# Mean, variance and skewness of linewidth under Gaussian focus error

A wafer carries nominally identical i-line resist lines, 400 nm wide at best focus. The wafer is warped, so the focus error $f$ differs from site to site. This tutorial finds how a normal distribution of $f$ turns into a distribution of linewidth, first by direct averaging and then by a generating function.

## Model and result

Measure $f$ from best focus, with sign. Let $w$ be the linewidth at a randomly chosen site and $w_0$ its value at $f=0$. The model is

$$w = w_0 + b f^2, \qquad f = m + s z, \qquad b \neq 0,\quad s>0 .$$

Here $z$ is a standard normal variable, $m$ is the mean focus error and $s$ its standard deviation. The curvature $b$ has the unit of an inverse length. Angle brackets denote the average over sites, and $L = m^2/s^2$.

The skewness of $w$ is its third central moment divided by the cube of its standard deviation. The result to be derived is

$$\langle w\rangle - w_0 = b\,(m^2+s^2),$$

$$\operatorname{Var} w = 2b^2s^4 + 4b^2m^2s^2 = 2b^2s^4(1+2L),$$

$$\operatorname{Skew} w = \operatorname{sign}(b)\,\frac{2^{3/2}\,(1+3L)}{(1+2L)^{3/2}} .$$

## First derivation: direct averaging

### Step 1. Moments of the standard normal variable

The density $\varphi(z) = e^{-z^2/2}/\sqrt{2\pi}$ satisfies $\varphi'(z) = -z\,\varphi(z)$. Integration by parts therefore gives, for $n\ge 1$,

$$\langle z^{n+1}\rangle = -\int_{-\infty}^{\infty} z^n \varphi'(z)\,dz = n\int_{-\infty}^{\infty} z^{n-1}\varphi(z)\,dz = n\,\langle z^{n-1}\rangle .$$

The boundary terms vanish because $\varphi$ decays faster than any power of $z$ grows. Starting from $\langle z^0\rangle = 1$,

$$\langle z^2\rangle = 1,\qquad \langle z^4\rangle = 3,\qquad \langle z^6\rangle = 15 .$$

The odd moments are zero because $\varphi$ is even.

### Step 2. Mean

Expanding the square of the focus error gives

$$f^2 = m^2 + 2ms\,z + s^2z^2 .$$

The linear term averages to zero and $\langle z^2\rangle=1$, so $\langle f^2\rangle = m^2+s^2$. Multiplication by $b$ gives the mean shift.

### Step 3. Split the deviation into two parts

Subtract the mean from $f^2$ and call the remainder $D$:

$$D = f^2 - \langle f^2\rangle = 2ms\,z + s^2(z^2-1) .$$

The first part is linear in $z$. It comes from the slope $2bm$ of the linewidth curve at the mean focus. The second part comes from the curvature and is present even when $m=0$. Since $w-\langle w\rangle = bD$, the variance and third central moment of $w$ are $b^2\langle D^2\rangle$ and $b^3\langle D^3\rangle$.

### Step 4. Variance

Squaring $D$ and averaging gives three terms:

$$\langle D^2\rangle = 4m^2s^2\langle z^2\rangle + 4ms^3\langle z(z^2-1)\rangle + s^4\langle (z^2-1)^2\rangle .$$

The middle average contains odd powers and is zero. The last one is

$$\langle (z^2-1)^2\rangle = \langle z^4\rangle - 2\langle z^2\rangle + 1 = 3-2+1 = 2 .$$

Hence $\langle D^2\rangle = 4m^2s^2+2s^4$, and multiplication by $b^2$ gives the stated variance. The slope and curvature parts are uncorrelated, so their variances add.

### Step 5. Third central moment

Cubing $D$ gives four terms:

$$\langle D^3\rangle = 8m^3s^3\langle z^3\rangle + 12m^2s^4\langle z^2(z^2-1)\rangle + 6ms^5\langle z(z^2-1)^2\rangle + s^6\langle (z^2-1)^3\rangle .$$

The first and third averages contain odd powers and are zero. The other two are

$$\langle z^2(z^2-1)\rangle = 3-1 = 2,$$

$$\langle (z^2-1)^3\rangle = \langle z^6\rangle - 3\langle z^4\rangle + 3\langle z^2\rangle - 1 = 15-9+3-1 = 8 .$$

Therefore

$$\langle D^3\rangle = 24m^2s^4 + 8s^6 = 8s^6(1+3L) .$$

The slope part alone has no skewness. In combination with the curvature part it nevertheless contributes the term $24m^2s^4$.

### Step 6. Skewness

Divide the third central moment by the cube of the standard deviation:

$$\operatorname{Skew} w = \frac{b^3\,8s^6(1+3L)}{|b|^3\,[2s^4(1+2L)]^{3/2}} = \operatorname{sign}(b)\,\frac{8}{2^{3/2}}\,\frac{1+3L}{(1+2L)^{3/2}} .$$

Since $8/2^{3/2}=2^{3/2}$, this is the stated result.

## Second derivation: the generating function

This route evaluates one integral over the normal density and reads the statistics from its logarithm. It uses no list of moments of $z$.

### Step 1. The integral

Let $Y=f^2$ and define

$$M(t) = \langle e^{tY}\rangle = \frac{1}{s\sqrt{2\pi}}\int_{-\infty}^{\infty} \exp\!\left[t f^2 - \frac{(f-m)^2}{2s^2}\right] df .$$

Put $q = 1-2s^2t$. The integral converges when $q>0$, that is, when $t<1/(2s^2)$. This range includes an interval on both sides of $t=0$. Completing the square in the exponent gives

$$t f^2 - \frac{(f-m)^2}{2s^2} = -\frac{q}{2s^2}\left(f-\frac{m}{q}\right)^2 + \frac{m^2}{2s^2}\left(\frac1q-1\right) .$$

Because $1-q=2s^2t$, the last term equals $m^2t/q$. The remaining integrand is a Gaussian of variance $s^2/q$, whose integral is $s\sqrt{2\pi/q}$. Thus

$$M(t) = \frac{1}{\sqrt{1-2s^2t}}\,\exp\!\left(\frac{m^2t}{1-2s^2t}\right) .$$

### Step 2. What the logarithm contains

Write $\mu=\langle Y\rangle$, and let $\mu_2$ and $\mu_3$ be the second and third central moments of $Y$. Factoring out the mean,

$$M(t) = e^{\mu t}\left(1+\frac{\mu_2t^2}{2}+\frac{\mu_3t^3}{6}+O(t^4)\right) .$$

In the logarithm of the bracket, the square of its small terms starts at order $t^4$. Hence

$$\ln M(t) = \mu t + \frac{\mu_2t^2}{2}+\frac{\mu_3t^3}{6}+O(t^4) .$$

The coefficients of $t^n/n!$ in $\ln M$ are the cumulants $\kappa_n$. The first three are the mean, the variance and the third central moment.

### Step 3. Expand the logarithm

For $|2s^2t|<1$, the logarithmic and geometric series give

$$\ln M(t) = -\tfrac12\ln(1-2s^2t)+\frac{m^2t}{1-2s^2t} = \sum_{n=1}^{\infty}\left[\frac{(2s^2)^n}{2n}+m^2(2s^2)^{n-1}\right]t^n .$$

Multiplying the coefficient of $t^n$ by $n!$ yields every cumulant at once:

$$\kappa_n = 2^{n-1}(n-1)!\,s^{2n}\,(1+nL) .$$

The first three are

$$\kappa_1=s^2+m^2,\qquad \kappa_2=2s^4(1+2L),\qquad \kappa_3=8s^6(1+3L) .$$

### Step 4. Return to linewidth

Adding $w_0$ to $bY$ changes the mean alone among the cumulants. Replacing $Y$ by $bY$ replaces $t$ by $bt$ in $\ln M$, so the $n$th cumulant acquires the factor $b^n$. The mean shift is $b\kappa_1$, the variance is $b^2\kappa_2$, and

$$\operatorname{Skew} w = \frac{b^3\kappa_3}{|b|^3\kappa_2^{3/2}} = \operatorname{sign}(b)\,\frac{2^{3/2}(1+3L)}{(1+2L)^{3/2}} .$$

## What each route assumes

**Both routes** assume that $w=w_0+bf^2$ holds for every $f$ in the average, with the same $w_0$ and $b$ at all sites. Focus is the sole source of linewidth variation. For $b<0$ the law gives negative widths beyond $|f|=\sqrt{w_0/|b|}$, and the averages include that range.

**Direct averaging** uses a finite list of moments. The mean needs $\langle z\rangle=0$ and $\langle z^2\rangle=1$, which hold for any standardised variable. The variance also needs $\langle z^3\rangle=0$ and $\langle z^4\rangle=3$. The skewness further needs $\langle z^5\rangle=0$ and $\langle z^6\rangle=15$. Any focus distribution with these six moments gives the same three results, whether or not it is normal.

**The generating function** uses the complete normal density and the convergence of $\langle e^{tf^2}\rangle$ on both sides of $t=0$. In return it gives cumulants of every order. If a distribution has the six listed moments but this average diverges for every $t>0$, the first route still applies and the second does not.

### A warp shape that breaks the normal premise

Consider a circular wafer of radius $R$ with a purely parabolic bowl, levelled to zero mean focus error:

$$f = A\left(\frac{\rho^2}{R^2}-\frac12\right) .$$

Let sites be spread evenly over the area. The fraction of sites inside radius $\rho$ is $\rho^2/R^2$, so $f$ is uniformly distributed. The standardised variable $z=f/s$ is then uniform between $-\sqrt3$ and $\sqrt3$, with $\langle z^4\rangle=9/5$ and $\langle z^6\rangle=27/7$. Steps 4 and 5 of direct averaging, with $m=0$, now give

$$\operatorname{Var}w = \tfrac45\,b^2s^4,\qquad \operatorname{Skew}w=\operatorname{sign}(b)\,\frac{16/35}{(4/5)^{3/2}}=\operatorname{sign}(b)\,\frac{2\sqrt5}{7} .$$

The mean shift remains $bs^2$. The variance has the factor $4/5$ in place of 2, so knowledge of the rms focus error alone does not fix the linewidth variance.

## Worked case: a fixed rms focus error

Define the rms focus error about best focus by $r^2=\langle f^2\rangle=m^2+s^2$. With this convention $r$ includes the mean error. Eliminating $s$ from the result gives

$$\langle w\rangle-w_0 = br^2,\qquad \operatorname{Var}w = 2b^2(r^4-m^4) .$$

The mean shift depends on $r$ alone. The variance also depends on how $r$ is divided between a common offset and site-to-site variation.

Take $r=$ 200 nm and return to normally distributed focus. Assume that a defocus of 300 nm changes the linewidth by −9 nm. The model curvature is then $b=$ −1.00 × 10⁻⁴ nm$^{-1}$. The mean shift is −4 nm, and the mean linewidth is 396.0 nm. The table uses three assumed values of $m$ at this same $r$.

| $m$ (nm) | $s$ (nm) | Mean shift (nm) | Standard deviation of $w$ (nm) | Skewness |
|---:|---:|---:|---:|---:|
| 0 | 200 | −4 | 5.66 | −2.83 |
| 100 | 173 | −4 | 5.48 | −2.63 |
| 180 | 87.2 | −4 | 3.32 | −1.33 |

The fall in the magnitude of the skewness down the table follows from its derivative:

$$\frac{d}{dL}\left[\frac{2^{3/2}(1+3L)}{(1+2L)^{3/2}}\right] = -\frac{3\cdot2^{3/2}L}{(1+2L)^{5/2}} \le 0 .$$

The magnitude is largest at $L=0$, where it equals $2\sqrt2$. As $L\to\infty$ it approaches zero as $3/\sqrt L$.

### Effect on a three-sigma limit

Use the middle row. The lower limit, three standard deviations below the mean, lies at 379.6 nm. Since $b<0$, a line is narrower than this when $|f|$ exceeds

$$f_c=\sqrt{\frac{w_0-w_{\rm low}}{|b|}} .$$

Here $w_{\rm low}$ is the lower limit and $f_c=$ 452 nm. Adding the two normal tails gives

$$P(w<w_{\rm low})=\frac12\left[\operatorname{erfc}\frac{f_c-m}{\sqrt2\,s}+\operatorname{erfc}\frac{f_c+m}{\sqrt2\,s}\right] .$$

The probability is 2.18 %. A normal linewidth distribution with the same mean and variance would give 0.135 %, less than a tenth as much. On the upper side, the three-sigma limit lies above $w_0$. No line reaches it, because $w\le w_0$ for $b<0$.

Toward narrow lines, the share of lines below a given width falls much more slowly in the model than for a normal linewidth distribution with the same mean and variance, and the gap keeps widening below $w_{\rm low}$. Both curves are for the middle row, with $m=$ 100 nm, $r=$ 200 nm, $w_0=$ 400 nm and $b=$ −1.00 × 10⁻⁴ nm$^{-1}$ held fixed.

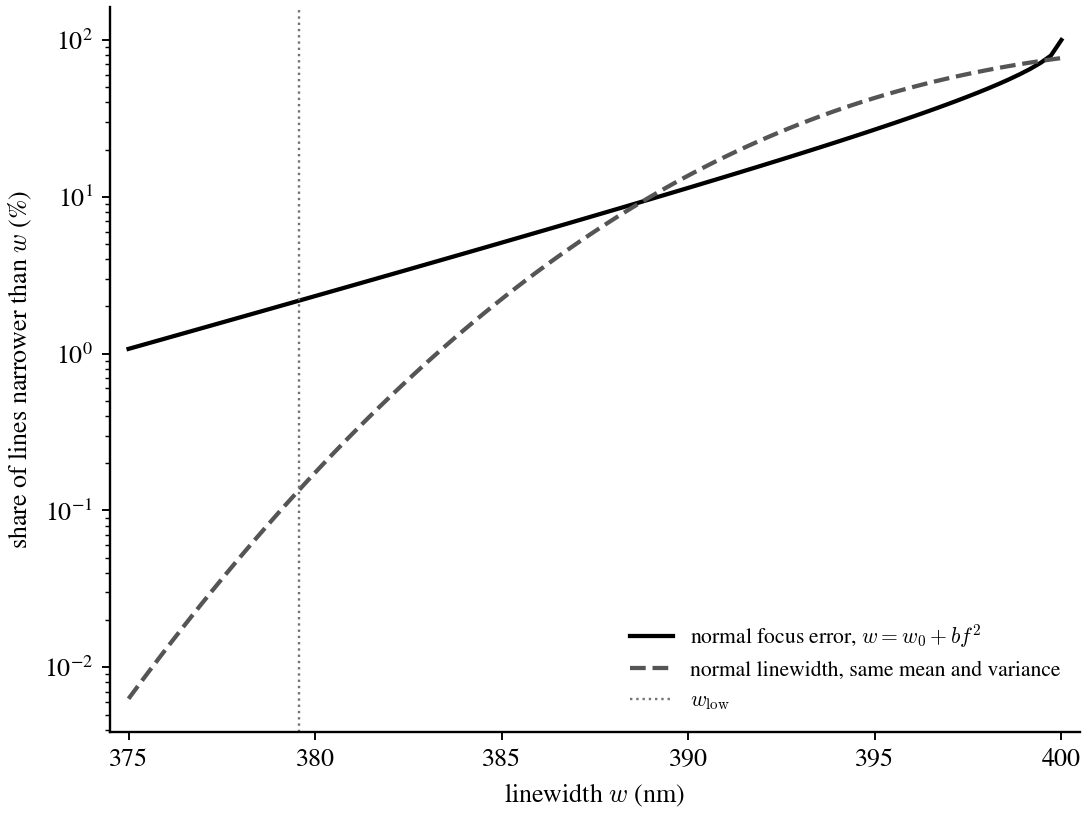

### Dose correction and focus correction

Suppose a dose correction adds the same amount $c$ to every linewidth. Choosing $c=-br^2$ restores the mean to $w_0$. The variance and skewness do not change, since a constant drops out of $w-\langle w\rangle$.

A focus correction that subtracts $m$ at every site acts differently. It leaves $s$ unchanged and sets $L=0$. In the middle row the mean shift becomes −3 nm and the standard deviation falls from 5.48 nm to 4.24 nm. The skewness changes from −2.63 to −2.83. The distribution is narrower, but more strongly skewed.

### Finding the focus offset from linewidth data

Let $\Delta=\langle w\rangle-w_0$ be the mean shift and $V$ the variance. Since $\Delta=br^2$, the curvature cancels from their ratio:

$$\frac{V}{2\Delta^2}=1-\frac{m^4}{r^4},\qquad \frac{|m|}{r}=\left(1-\frac{V}{2\Delta^2}\right)^{1/4} .$$

For an illustrative mean shift of −6 nm and standard deviation of 7 nm, $|m|/r=$ 0.752. The sign of $m$ remains undetermined, because replacing $f$ by $-f$ leaves every linewidth unchanged. The model also requires $V\le2\Delta^2$. Population values that violate this inequality contradict at least one of its premises.